# Choosing a time step after a kick

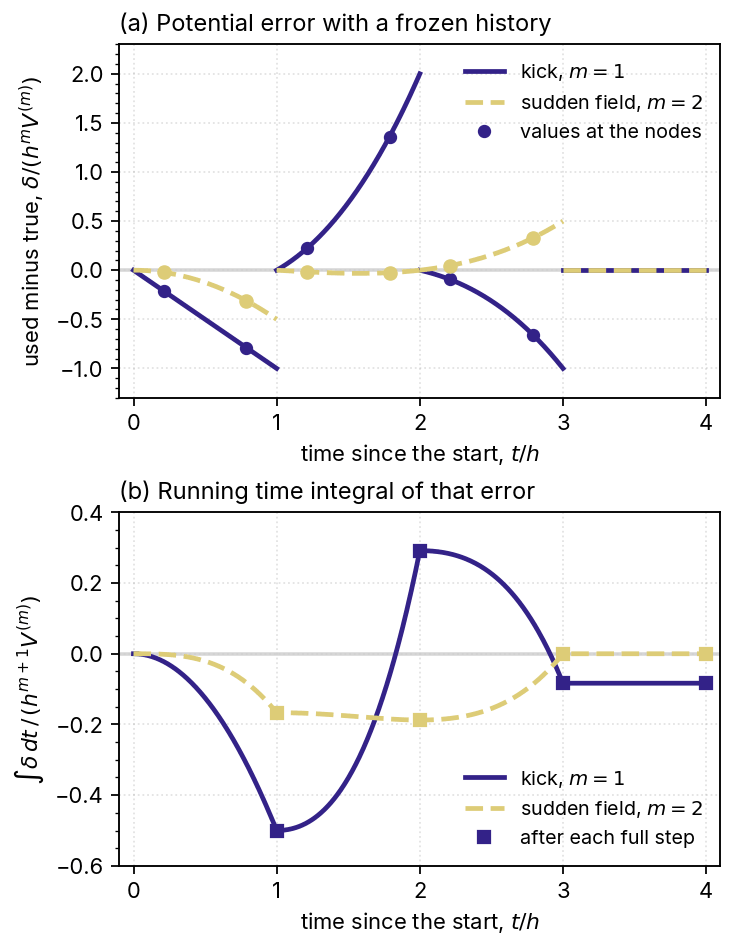

**Need.** A one-dimensional model atom with two electrons (exact exchange, no correlation) receives a sudden momentum kick. Its orbital is propagated in steps $h$, with the electronic potential $V$ extrapolated by a cubic through the last four stored values. At the start no past exists, so the three missing values are set equal to $V(0)$. This start may leave a phase error of at most $2\times10^{-6}$ rad anywhere in the orbital. Available steps are $h=0.05$, $0.025$ and $0.0125$ atomic units.

**1. Where the error comes from.** Follow the solid blue pieces in panel (a). After the kick $V$ rises or falls linearly, at the rate $V^{(1)}$. The first step uses a constant and lags behind. In the second, one new value beside $V(0)$ and two copies of it bends the cubic too far, and the error changes sign. By the fourth step all copies have left the cubic.

**2. What a step passes on.** The propagator samples the potential at the dots. The mean of the two blue dots in a step equals the change between successive blue squares in panel (b).

**3. What remains.** A potential error acting for a time turns the orbital's phase. To leading order, the lasting phase is $|P|\,h^2|V^{(1)}|$, where $P$ is the height of the final blue plateau. The largest $|V^{(1)}|$ in this atom is 0.0624 atomic units, so the need becomes a ceiling on $|P|$:

| $h$ | largest allowed $\lvert P\rvert$ |
|---|---|
| 0.05 | 0.013 |
| 0.025 | 0.051 |
| 0.0125 | 0.21 |

Compare the plateau with these ceilings.

**Choice.** Only $h=0.0125$ passes, with a margin of about 2.5 for the start error.

**4. When the choice changes.** The dashed yellow curve is for a field switched on suddenly in the ground state, where $V$ starts quadratically. Its final level shows that the leading phase cancels, so this start sets no such ceiling. For the kick, a limit 100 times tighter would need steps ten times shorter; recomputing the first few potentials iteratively is then the better investment.